# Why is the Prandtl number of a monatomic gas 2/3 and not 1?

**Question.** I need the heat conductivity of atomic oxygen at 1500 K for a model of the neutral gas in an oxygen plasma. If I put a single relaxation time into the Boltzmann equation, I get $\mathrm{Pr}=1$. How does the first Sonine approximation of Chapman–Enskog theory lead to $\lambda=\tfrac52c_v\mu$ and $\mathrm{Pr}=2/3$, and why does the interatomic potential drop out of these ratios?

---

**Answer.** In the first Sonine approximation the heat-flow and stress disturbances have the same collision integral but different mean squares, $15/4$ and $5/2$. Heat flow therefore relaxes at $2/3$ of the rate of stress, whatever the central potential. Here is the full derivation.

## Premises and conventions

1. The gas is dilute and classical, with one species of structureless atoms of mass $m$. No external force acts.
2. Collisions are binary and elastic, and are governed by a central potential. The Boltzmann equation holds.
3. Gradients are weak enough to keep terms of first order in them.
4. The collision integral $\Omega$ defined below is finite and positive.

The number density is $n$, the mean velocity $\mathbf u$, the temperature $T$ and the pressure $p=nk_BT$. Specific heats are per unit mass. The energy per unit mass is $3k_BT/2m$, and the enthalpy is larger by $p/(nm)=k_BT/m$, so

$$c_v=\frac{3k_B}{2m},\qquad c_p=\frac{5k_B}{2m}.$$

The transport coefficients are defined by the heat flux $\mathbf q=-\lambda\nabla T$ and the pressure tensor $\mathsf P=p\,\mathsf 1-2\mu\,\mathsf S$, where $\mathsf S$ is the symmetric traceless part of $\nabla\mathbf u$. The Prandtl number is $\mathrm{Pr}=c_p\mu/\lambda$, and the Eucken factor is $\lambda/(c_v\mu)$.

For an atom of velocity $\mathbf c$, let

$$\mathbf C=\mathbf c-\mathbf u,\qquad v_T=\sqrt{2k_BT/m},\qquad \mathbf W=\mathbf C/v_T .$$

The local Maxwell distribution is $f_0=n\,\pi^{-3/2}v_T^{-3}e^{-W^2}$. Averages over it are written

$$\langle F\rangle=\frac1n\int f_0F\,d^3c=\pi^{-3/2}\int e^{-W^2}F\,d^3W .$$

## 1. The linearised Boltzmann equation

Write $f=f_0(1+\phi)$ with $\phi$ of first order in the gradients. The fields $n,\mathbf u,T$ are those of the actual gas, so $\phi$ must add no density, momentum or energy:

$$\langle\phi\rangle=0,\qquad\langle\mathbf W\phi\rangle=0,\qquad\langle W^2\phi\rangle=0 .$$

The collision term is $\int(f'f_1'-ff_1)\,g\,b\,db\,d\varepsilon\,d^3c_1$. Here $g$ is the relative speed, $b$ the impact parameter and $\varepsilon$ the azimuth of the collision plane. Primes mark velocities after the collision, and the subscript 1 marks the partner. Energy conservation gives $f_0'f_{01}'=f_0f_{01}$, so the zeroth-order term vanishes. The first-order term is $-f_0L\phi$, with

$$L\phi=\int f_{01}\,(\phi+\phi_1-\phi'-\phi_1')\,g\,b\,db\,d\varepsilon\,d^3c_1 .$$

On the left side of the Boltzmann equation, first order requires only $f_0$. With $D=\partial_t+\mathbf u\cdot\nabla$,

$$\begin{aligned}(\partial_t+\mathbf c\cdot\nabla)\ln f_0={}&D\ln(nT^{-3/2})+W^2D\ln T+\frac{m}{k_BT}\mathbf C\cdot D\mathbf u\\&+\mathbf C\cdot\nabla\ln(nT^{-3/2})+W^2\,\mathbf C\cdot\nabla\ln T+2\,\mathbf{WW}:\nabla\mathbf u .\end{aligned}$$

The time derivatives follow from the conservation laws evaluated with $f_0$, which has isotropic pressure and no heat flux:

$$D\ln n=-\nabla\cdot\mathbf u,\qquad D\ln T=-\tfrac23\nabla\cdot\mathbf u,\qquad D\mathbf u=-\frac{\nabla p}{nm}.$$

Consequently:

- The first term vanishes, because $-\nabla\cdot\mathbf u+\tfrac32\cdot\tfrac23\nabla\cdot\mathbf u=0$.
- The second term, $-\tfrac23W^2\nabla\cdot\mathbf u$, removes the trace of $2\,\mathbf{WW}$.
- The third term is $-\mathbf C\cdot\nabla(\ln n+\ln T)$. Added to the fourth, it leaves $-\tfrac52\,\mathbf C\cdot\nabla\ln T$.

Define the two functions

$$\mathbf K=(W^2-\tfrac52)\mathbf W,\qquad \mathsf D=\mathbf{WW}-\tfrac13W^2\mathsf 1 .$$

The equation for $\phi$ is then

$$L\phi=-v_T\,\mathbf K\cdot\nabla\ln T-2\,\mathsf D:\nabla\mathbf u .\tag{1}$$

## 2. The first Sonine approximation

Equation (1) is linear, so each gradient can be treated separately. Since $L$ commutes with rotations, the part of $\phi$ driven by $\nabla T$ is built from a vector $A(W^2)\mathbf W$, and the part driven by $\nabla\mathbf u$ from a tensor $B(W^2)\mathsf D$.

Expand $A$ in the Sonine polynomials $S_{3/2}^{(r)}(W^2)$, whose first members are $1$ and $\tfrac52-W^2$. They are orthogonal under the weight $W^2f_0$, so the condition $\langle\mathbf W\phi\rangle=0$ removes the constant member. The first one left gives a multiple of $\mathbf K$. For $B$, the first member of $S_{5/2}^{(r)}$ is the constant 1, and no condition removes it. The first approximation is therefore

$$\phi=-\alpha v_T\,\mathbf K\cdot\nabla\ln T-\beta\,\mathsf D:\nabla\mathbf u .\tag{2}$$

The conditions on density and energy also hold, because $\mathbf K$ is odd in $\mathbf W$ and $\mathsf D$ averages to zero over directions.

Equation (1) now asks for $L(\alpha\mathbf K)=\mathbf K$ and $L(\beta\mathsf D)=2\mathsf D$. In the first approximation these are imposed in projection: contract the first with $f_0\mathbf K$, the second with $f_0\mathsf D$, and integrate over $\mathbf c$:

$$\alpha\,\Lambda_K=n\langle K^2\rangle,\qquad \beta\,\Lambda_D=2n\langle\mathsf D:\mathsf D\rangle,\tag{3}$$

$$\Lambda_K=\int f_0\,\mathbf K\cdot L\mathbf K\,d^3c,\qquad \Lambda_D=\int f_0\,\mathsf D:L\mathsf D\,d^3c .$$

The Gaussian moments are $\langle W^2\rangle=\tfrac32$, $\langle W^4\rangle=\tfrac{15}4$ and $\langle W^6\rangle=\tfrac{105}8$. Hence

$$\langle K^2\rangle=\tfrac{105}8-5\cdot\tfrac{15}4+\tfrac{25}4\cdot\tfrac32=\tfrac{15}4,\qquad \langle\mathsf D:\mathsf D\rangle=\tfrac23\langle W^4\rangle=\tfrac52 .$$

The heat-flow curve has two maxima, separated by a zero at $W=\sqrt{5/2}$, while the stress curve has a single maximum between them. Plotted against the reduced speed $W$ are the contributions to $\langle K^2\rangle$ and $\langle\mathsf D:\mathsf D\rangle$ per unit of $W$, including the Maxwell weight. The areas under the curves are the two mean squares, $15/4$ and $5/2$.

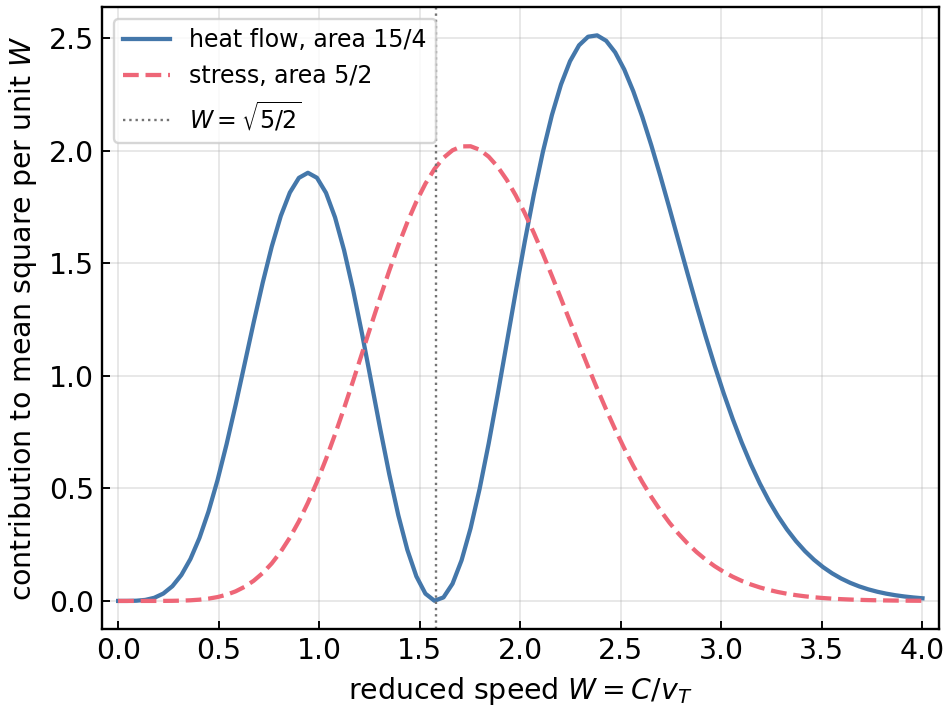

## 3. The two collision integrals are equal

For any function $F$, let $\Delta F=F+F_1-F'-F_1'$. The measure $f_0f_{01}\,g\,b\,db\,d\varepsilon\,d^3c\,d^3c_1$ is unchanged when the two atoms are exchanged, and also when a collision is replaced by its inverse. Under the first operation $\Delta F$ keeps its value; under the second it changes sign. The factor $F$ in $\int f_0F\,LF\,d^3c$ may thus be replaced by $F_1$, $-F'$ or $-F_1'$. Averaging the four forms gives

$$\int f_0F\,LF\,d^3c=\frac14\int f_0f_{01}(\Delta F)^2\,g\,b\,db\,d\varepsilon\,d^3c\,d^3c_1 .\tag{4}$$

For vectors and tensors the square means the full contraction.

Now introduce

$$\mathbf X=\frac{\mathbf W+\mathbf W_1}{\sqrt2},\qquad \mathbf Y=\frac{\mathbf W-\mathbf W_1}{\sqrt2}.$$

This is an orthogonal transformation in six dimensions, so the Jacobian has absolute value 1 and $W^2+W_1^2=X^2+Y^2$. A collision leaves $\mathbf X$ unchanged and turns $\mathbf Y$ into $\mathbf Y'$, which has the same length and makes the deflection angle $\chi$ with $\mathbf Y$.

**Stress.** Since $\mathbf{WW}+\mathbf W_1\mathbf W_1=\mathbf{XX}+\mathbf{YY}$, and the trace is conserved,

$$\Delta\mathsf D=\mathbf{YY}-\mathbf Y'\mathbf Y'\equiv\mathsf M .$$

Its square is

$$\mathsf M:\mathsf M=2Y^4-2(\mathbf Y\cdot\mathbf Y')^2=2Y^4\sin^2\chi .\tag{5}$$

**Heat flow.** Substituting $\mathbf W=(\mathbf X+\mathbf Y)/\sqrt2$ and $\mathbf W_1=(\mathbf X-\mathbf Y)/\sqrt2$ gives

$$W^2\mathbf W+W_1^2\mathbf W_1=\frac1{\sqrt2}\left[(X^2+Y^2)\mathbf X+2(\mathbf X\cdot\mathbf Y)\mathbf Y\right].$$

The first term in the bracket is conserved, and so is the contribution of $-\tfrac52\mathbf W$. What remains is

$$\Delta\mathbf K=\sqrt2\,\mathsf M\cdot\mathbf X,\qquad (\Delta\mathbf K)^2=2\,\mathbf X\cdot\mathsf M^2\cdot\mathbf X .$$

The weight in $\mathbf X$ is $\pi^{-3/2}e^{-X^2}$, and neither $g$ nor $\chi$ depends on $\mathbf X$. Under this weight the average of $X_iX_j$ is $\tfrac12\delta_{ij}$, so the average of $(\Delta\mathbf K)^2$ is $\operatorname{tr}\mathsf M^2=\mathsf M:\mathsf M$. This is the stress expression (5). Therefore $\Lambda_K=\Lambda_D\equiv\Lambda$ for every central potential that meets the premises.

To evaluate $\Lambda$, use $g=2\sqrt{k_BT/m}\,Y$ and define

$$Q(g)=2\pi\int_0^\infty\sin^2\chi\;b\,db,\qquad \Omega\equiv\Omega^{(2,2)}=\sqrt{\frac{k_BT}{\pi m}}\int_0^\infty e^{-Y^2}Y^7\,Q\,dY .$$

In this convention $\Omega$ has the unit of volume per time. The integral over $\mathbf X$ in (4) gives $\pi^{3/2}$, and the directions of $\mathbf Y$ give $4\pi$:

$$\Lambda=\frac14\cdot\frac{n^2}{\pi^{3/2}}\cdot4\pi\int_0^\infty e^{-Y^2}Y^2\,(2Y^4)\,2\sqrt{\frac{k_BT}m}\,Y\,Q\,dY=4n^2\Omega .$$

Equation (3) then yields

$$\alpha=\frac{15}{16\,n\Omega},\qquad\beta=\frac5{4\,n\Omega}.\tag{6}$$

## 4. Heat flux and stress

The heat flux is $\mathbf q=\int\tfrac12mC^2\mathbf C f_0\phi\,d^3c=nk_BTv_T\langle W^2\mathbf W\phi\rangle$. Because $\langle\mathbf W\phi\rangle=0$, the factor $W^2\mathbf W$ may be replaced by $\mathbf K$. By isotropy, $\langle K_iK_j\rangle=\tfrac13\langle K^2\rangle\delta_{ij}=\tfrac54\delta_{ij}$. With (2),

$$\mathbf q=-\tfrac54\,nk_B\,\alpha v_T^2\,\nabla T,\qquad \lambda=\frac{5nk_B^2T}{2m}\,\alpha=\frac{75\,k_B^2T}{32\,m\,\Omega}.\tag{7}$$

The viscous part of the pressure tensor is

$$\int m\,\mathbf{CC}f_0\phi\,d^3c=-2nk_BT\beta\,\langle\mathsf D\,(\mathsf D:\nabla\mathbf u)\rangle .$$

It has no trace, because its trace is proportional to $\langle W^2\phi\rangle=0$. By isotropy the average is a multiple of $\mathsf S$. A simple shear $\partial u_x/\partial y=s$ fixes the multiple: the $xy$ component of the average is $s\langle W_x^2W_y^2\rangle=s/4$, while $S_{xy}=s/2$. The average is thus $\tfrac12\mathsf S$, and comparison with $-2\mu\mathsf S$ gives

$$\mu=\tfrac12nk_BT\,\beta=\frac{5\,k_BT}{8\,\Omega}.\tag{8}$$

The density has cancelled from both coefficients.

## 5. The ratios

Dividing (7) by (8) removes $\Omega$, and with it the potential:

$$\boxed{\;\lambda=\frac{15}4\,\frac{k_B}m\,\mu=\frac52\,c_v\,\mu,\qquad \mathrm{Pr}=\frac{c_p\mu}\lambda=\frac{5/2}{15/4}=\frac23\;}$$

To compare this with a single relaxation time, replace $L\phi$ by $\nu\phi$. Then $\alpha=1/\nu$ and $\beta=2/\nu$. The first forms in (7) and (8) give $\lambda/\mu=5(k_B/m)(\alpha/\beta)=\tfrac52k_B/m=c_p$, which is your $\mathrm{Pr}=1$.

For the actual collision operator, define separate rates by $\alpha=1/\nu_K$ and $\beta=2/\nu_D$. Equation (3) gives

$$\nu_K=\frac{\Lambda}{n\langle K^2\rangle}=\frac{4\Lambda}{15n},\qquad \nu_D=\frac{\Lambda}{n\langle\mathsf D:\mathsf D\rangle}=\frac{2\Lambda}{5n},\qquad \mathrm{Pr}=\frac{\nu_K}{\nu_D}=\frac23 .$$

## 6. Numbers for atomic oxygen at 1500 K

The ratios need no potential, but $\lambda$ itself does. Take a model gas of structureless rigid spheres with the mass of an oxygen atom, 15.999 amu, and an assumed diameter $d=$ 0.30 nm. Rigid spheres deflect with $b=d\cos(\chi/2)$ for $b<d$, so $\cos\chi=2b^2/d^2-1$ and

$$Q=2\pi\int_0^d\left[1-\left(\frac{2b^2}{d^2}-1\right)^2\right]b\,db=\frac{2\pi}3d^2 .$$

Since $\int_0^\infty e^{-Y^2}Y^7dY=3$,

$$\Omega=2\pi d^2\sqrt{\frac{k_BT}{\pi m}} .$$

The model values are:

| Quantity | Value |
|---|---|
| $\Omega$ | 2.82 × 10⁻¹⁶ m³/s |
| $\mu$ from (8) | 4.60 × 10⁻⁵ Pa s |
| $c_v=3k_B/2m$ | 780 J/(kg K) |
| $\lambda$ from (7) | 0.0895 W/(m K) |
| $\lambda/(c_v\mu)$ | 2.50 |
| $\mathrm{Pr}$ | 0.667 |

Let the pressure be 100 Pa and the temperature gradient 1000 K/m. The heat flux then has magnitude 89.5 W/m² and points towards the colder gas. The root mean square of the heat-flow part of $\phi$ is $\sqrt{5/4}\,\alpha v_T|\nabla T|/T=$ 6.41 × 10⁻⁴, which is small compared with 1, as premise 3 requires.

Another choice of $d$ changes $\lambda$ and $\mu$ by the same factor, $d^{-2}$, and leaves $\mathrm{Pr}=2/3$.